# Dynamic magnetic screening and the non-Fermi-liquid specific heat

A static magnetic field is not screened by a normal electron gas, but a slowly varying one is, through Landau damping. This page derives that screening. It then finds the electron self-energy and the specific heat caused by exchange of the damped photons.

## Conventions and premises

Units are $\hbar=c=k_B=1$ with Heaviside–Lorentz charge, $e^2=4\pi\alpha$. Fields vary as $e^{i\mathbf k\cdot\mathbf x-i\omega t}$, and retarded functions are taken at $\omega+i0$. The premises are:

1. The electrons form an isotropic, degenerate, collisionless gas with Fermi momentum $p_F$, Fermi velocity $v_F$ and two spin states. The density of states at the Fermi surface is $N=p_F^2/(\pi^2v_F)$.
2. Photon momenta satisfy $k\ll p_F$. The photon then couples to the velocity $\mathbf v$ of an electron, with squared coupling $e^2(\mathbf v\cdot\boldsymbol\epsilon)^2$ for polarisation $\boldsymbol\epsilon$.
3. The electron response is held at its zero-temperature form, and the photon field is treated to Gaussian order.

Define
$$m_D^2=e^2N,\qquad \omega_p^2=\tfrac13 m_D^2v_F^2 .$$
For massless electrons $v_F=1$ and $p_F=\mu$, so $m_D=e\mu/\pi$.

## 1. Landau damping of magnetic fields

Let $q$ be the electron charge, $q^2=e^2$. The linearised collisionless Boltzmann equation reads
$$-i(\omega-\mathbf k\cdot\mathbf v)\,\delta f+q\,\mathbf E\cdot\mathbf v\,\frac{\partial f_0}{\partial\varepsilon}=0 .$$
Solve for $\delta f$, use $-\partial f_0/\partial\varepsilon=\delta(\varepsilon-\mu)$ and sum $q\mathbf v\,\delta f$ over states. For $\mathbf E\perp\mathbf k$ along $x$, and $\mathbf k$ along $z$, the current is
$$J=i\,m_D^2\left\langle\frac{v_x^2}{\omega-kv_z}\right\rangle E ,$$
where the brackets average over the Fermi surface. With $E=i\omega A$ and the definition $J=-\Pi_TA$, the wave equation becomes $(k^2-\omega^2+\Pi_T)A=0$. Put $s=\omega/(v_Fk)$ and $u=v_z/v_F$. The azimuthal average of $v_x^2$ is $v_F^2(1-u^2)/2$, hence
$$\Pi_T=m_D^2v_F^2\,\frac s4\int_{-1}^{1}\frac{1-u^2}{s-u}\,du .$$

The retarded function is analytic in the upper half-plane, so evaluate it at $s=iy$ with $y>0$. The odd part of the integrand drops out, leaving
$$\Pi_T=m_D^2v_F^2\,\frac{y^2}{4}\int_{-1}^{1}\frac{1-u^2}{u^2+y^2}\,du
=m_D^2v_F^2\,\frac y2\left[(1+y^2)\arctan\frac1y-y\right].$$
For small $y$ this is $\pi m_D^2v_F^2y/4$. Returning to real frequency with $y=-is$ gives, for $\omega\ll v_Fk$,
$$\boxed{\Pi_T=-\,\frac{ia\omega}{k},\qquad a=\frac{\pi}{4}m_D^2v_F=\frac{3\pi\omega_p^2}{4v_F}}$$
For $v_F=1$ this is $-i\pi m_D^2\omega/(4k)$. It vanishes as $\omega\to0$ at fixed $k$, so there is no static magnetic screening. At finite $\omega$ it equals $k^2$ in modulus at
$$k_\omega=(a|\omega|)^{1/3}.$$

$\Pi_T/\omega_p^2$ at imaginary frequency, $s=iy$, is plotted against $y$ for the full expression and for its small-$y$ form; in these units neither curve depends on any other parameter. The full result follows the linear Landau-damping law at small $y$, then bends below it and levels off at $\Pi_T=\omega_p^2$ for large $y$.

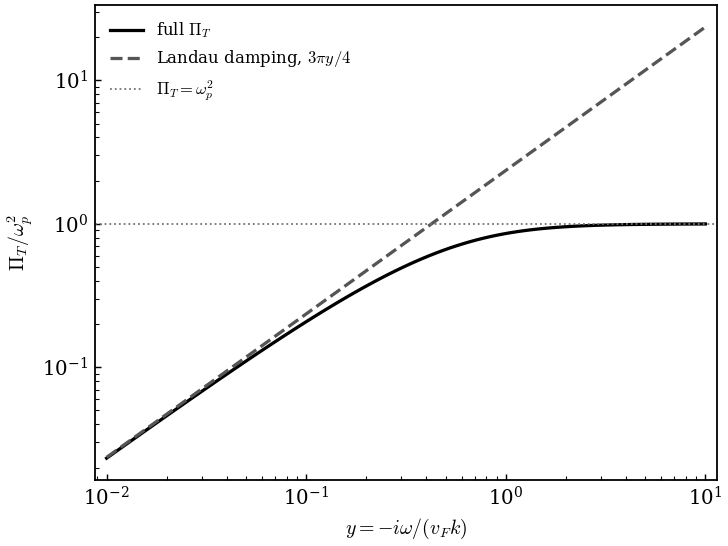

At $k\sim k_\omega$ the condition $\omega\ll v_Fk$ becomes $\omega^2\ll av_F^3=\tfrac{3\pi}{4}v_F^2\omega_p^2$. The low-frequency regime therefore ends at a scale $\Lambda\sim v_F\omega_p$. In this regime $\omega^2$ is also small compared with $k_\omega^2$, because $v_F\le1$. The transverse propagator is
$$D_T(\omega,k)=\frac{1}{k^2-ia\omega/k},\qquad
\operatorname{Im}D_T=\frac{a\omega k}{k^6+a^2\omega^2}.$$

## 2. Electron self-energy

Define $\Sigma$ by $G^{-1}=\omega-\xi-\Sigma$, with $\omega$ and $\xi$ measured from the Fermi energy. Consider transverse photon exchange at $T=0$ and $\omega>0$. The electron passes to an empty state $\xi'$ and gives the energy $\nu=\omega-\xi'$ to the field, with $0<\nu<\omega$. Second-order perturbation theory gives
$$\operatorname{Im}\Sigma=-e^2\int\frac{d^3k}{(2\pi)^3}\,v_\perp^2\,\operatorname{Im}D_T(\nu,k),$$
where $v_\perp$ is the velocity component perpendicular to $\mathbf k$.

For energies much smaller than $v_Fk$ and for $k\ll p_F$, energy conservation makes $\mathbf k$ nearly perpendicular to $\mathbf v$. Then $v_\perp^2=v_F^2$, and the angular integral becomes an energy integral through $|d\cos\theta|=d\nu/(v_Fk)$:
$$\operatorname{Im}\Sigma=-\frac{e^2v_F}{4\pi^2}\int_0^\omega d\nu\int_0^\infty dk\,\frac{a\nu k^2}{k^6+a^2\nu^2}.$$
With $t=k^3/(a\nu)$ the inner integral is $\tfrac13\int_0^\infty dt/(1+t^2)=\pi/6$, independent of $\nu$. Holes give the same result with $|\omega|$. Thus
$$\boxed{\operatorname{Im}\Sigma=-\frac{e^2v_F}{24\pi}|\omega|=-\frac{\pi g}{2}|\omega|,\qquad g=\frac{e^2v_F}{12\pi^2}}$$

The real part follows from the dispersion relation. The part of the spectrum with $|x|<\Lambda$ contributes
$$\Sigma(z)=\frac1\pi\int_{-\Lambda}^{\Lambda}\frac{\operatorname{Im}\Sigma(x)}{x-z}dx
=-\frac g2\int_0^\Lambda\frac{2zx}{x^2-z^2}dx
=-\frac g2\,z\ln\!\left(1-\frac{\Lambda^2}{z^2}\right).$$
At $z=\omega+i0$ and $|\omega|\ll\Lambda$ the logarithm equals $2\ln(\Lambda/|\omega|)+i\pi\,\mathrm{sgn}\,\omega$. Hence
$$\boxed{\Sigma(\omega)=-g\left[\omega\ln\frac{\Lambda}{|\omega|}+\frac{i\pi}{2}|\omega|\right]}$$
The spectrum beyond $\Lambda$ adds a constant, absorbed in the chemical potential, and a term linear in $\omega$, absorbed in the value of $\Lambda$.

The minus sign belongs to the convention for $G^{-1}$. The real part of the inverse propagator is $\omega[1+g\ln(\Lambda/|\omega|)]-\xi$. The quasiparticle velocity therefore falls as $v_F/[1+g\ln(\Lambda/|\omega|)]$ and vanishes logarithmically at the Fermi surface. This is the departure from a Fermi liquid.

## 3. Free energy of the damped field

For one Gaussian mode with inverse propagator $D^{-1}$, the Matsubara sum $\tfrac T2\sum_n\ln D^{-1}$ becomes an integral along the real axis. With $n(\omega)=1/(e^{\omega/T}-1)$, its thermal part is
$$\Omega_{\rm mode}=\int_0^\infty\frac{d\omega}{\pi}\,n(\omega)\operatorname{Im}\ln D^{-1}(\omega+i0).$$
A free mode fixes the sign. For $D^{-1}=k^2-\omega^2$ the imaginary part is $-\pi$ at $\omega>k$ and zero below, which gives $T\ln(1-e^{-k/T})$.

**Transverse modes.** Each of the two polarisations has $\operatorname{Im}\ln D_T^{-1}=-\arctan(a\omega/k^3)$. Let $K$ be a temperature-independent momentum cutoff with $K^3\gg a\omega$. Substituting $k^3$ as the variable gives
$$J_T=\int_0^K k^2\arctan\frac{a\omega}{k^3}\,dk=\frac{a\omega}{3}\left[\ln\frac{K^3}{a\omega}+1\right].$$
Momenta up to a fixed multiple of $\omega/v_F$, where the low-frequency form of $\Pi_T$ does not hold, contribute at most a multiple of $\omega^3/v_F^3$. This is of higher order as $\omega\to0$.

The prefactor is $2\cdot4\pi/[(2\pi)^3\pi]=1/\pi^3$. With $\int_0^\infty\omega\,n\,d\omega=\pi^2T^2/6$, the logarithmic part of the grand potential per volume is
$$\Omega_T=-\frac1{\pi^3}\int_0^\infty n\,J_T\,d\omega
\simeq-\frac{aT^2}{18\pi}\ln\frac1T=-\frac{m_D^2v_FT^2}{72}\ln\frac1T ,$$
where terms proportional to $T^2$ without a logarithm, including the one that supplies the unit of $T$, are left out.

**Longitudinal mode.** The same Boltzmann equation with $\mathbf E=-i\mathbf k\phi$ gives $(k^2+\Pi_L)\phi=0$ in the absence of external charge, with
$$\Pi_L=m_D^2\left(1-\left\langle\frac{\omega}{\omega-kv_z}\right\rangle\right)
=m_D^2\left(1-y\arctan\frac1y\right)\simeq m_D^2\left(1+\frac{i\pi\omega}{2v_Fk}\right).$$
Its static part $m_D^2$ screens small $k$, so its momentum integral is linear in $\omega$ at leading order and yields no $\ln T$. For $v_F=1$ it removes the cutoff:
$$J_L=\int_0^K k^2\arctan\frac{2a\omega}{k(k^2+m_D^2)}\,dk\simeq 2a\omega\ln\frac K{m_D}\qquad(K\gg m_D).$$
This single mode enters with the opposite sign and half the weight of the transverse pair:
$$J_T-\tfrac12J_L=\frac{a\omega}{3}\left[\ln\frac{m_D^3}{a\omega}+1\right]
=\frac{a\omega}{3}\left[\ln\frac{4m_D}{\pi\omega}+1\right].$$

## 4. Specific heat of massless electrons

Define the number
$$B=\frac6{\pi^2}\int_0^\infty\frac{x\ln x}{e^x-1}\,dx ,$$
which equals −0.147. Integrating over $\omega=xT$ gives, for $T\ll m_D$,
$$\delta\Omega=-\frac{m_D^2T^2}{72}\left[\ln\frac{4m_D}{\pi T}+1-B\right].$$
The heat capacity per volume at fixed $\mu$ is $\delta C=-T\,\partial^2\delta\Omega/\partial T^2$:
$$\delta C=\frac{m_D^2T}{36}\left[\ln\frac{4m_D}{\pi T}-\frac12-B\right].$$
Inserting $m_D=e\mu/\pi$,
$$\boxed{\delta C=\frac{e^2\mu^2T}{36\pi^2}\ln\frac{\kappa e\mu}{T},\qquad \kappa=\frac4{\pi^2}e^{-1/2-B}}$$

Under the stated premises $\kappa$ is 0.285. Any further contribution to $\Omega$ proportional to $T^2$ changes $\kappa$ and leaves the coefficient of the logarithm unchanged.

**Check against the self-energy.** The free gas has $C_0=\pi^2NT/3$. The velocity reduction of section 2 raises the density of states at $|\omega|\sim T$ by the factor $1+g\ln(\Lambda/T)$, to logarithmic accuracy. The added heat capacity has the coefficient
$$gC_0=\frac{e^2v_F}{12\pi^2}\cdot\frac{\pi^2}{3}\frac{m_D^2}{e^2}T=\frac{m_D^2v_FT}{36},$$
the same as from $\Omega_T$. The two routes describe one effect, so their results are not to be added.

## 5. Illustration: skin-depth scale of a metal line at 10 GHz

Take a model metal line with an assumed electron density of 1.8 × 10²⁹ m⁻³, an assumed band mass equal to the free-electron mass $m_e$, and an assumed mean free path much longer than the length found below. In SI units
$$\omega_p^2=\frac{n_ee^2}{\varepsilon_0m_e},\qquad v_F=\frac{\hbar(3\pi^2n_e)^{1/3}}{m_e},\qquad
\delta=\frac1{k_\omega}=\left(\frac{4c^2v_F}{3\pi\omega_p^2\,\omega}\right)^{1/3}.$$

| Quantity | Value |
|---|---|
| $v_F$ | 2.02 × 10⁶ m/s |
| $\hbar\omega_p$ | 15.8 eV |
| $\omega=2\pi f$ | 6.28 × 10¹⁰ s⁻¹ |
| $\delta$ | **129 nm** |
| $\omega\delta/v_F$ | 0.00401 |

The last row confirms the premise $\omega\ll v_Fk$ at $k=1/\delta$. The length $\delta$ is the anomalous skin-depth scale of the model, and it grows as $\omega^{-1/3}$ when the frequency is lowered.

The same damped photons set the coupling $g=\alpha v_F/(3\pi c)$, which is 5.22 × 10⁻⁶ here. In the logarithmic regime, cooling the model metal by a factor of ten raises the magnetic contribution to $C/C_0$ by $g\ln10$, or 1.20 × 10⁻⁵.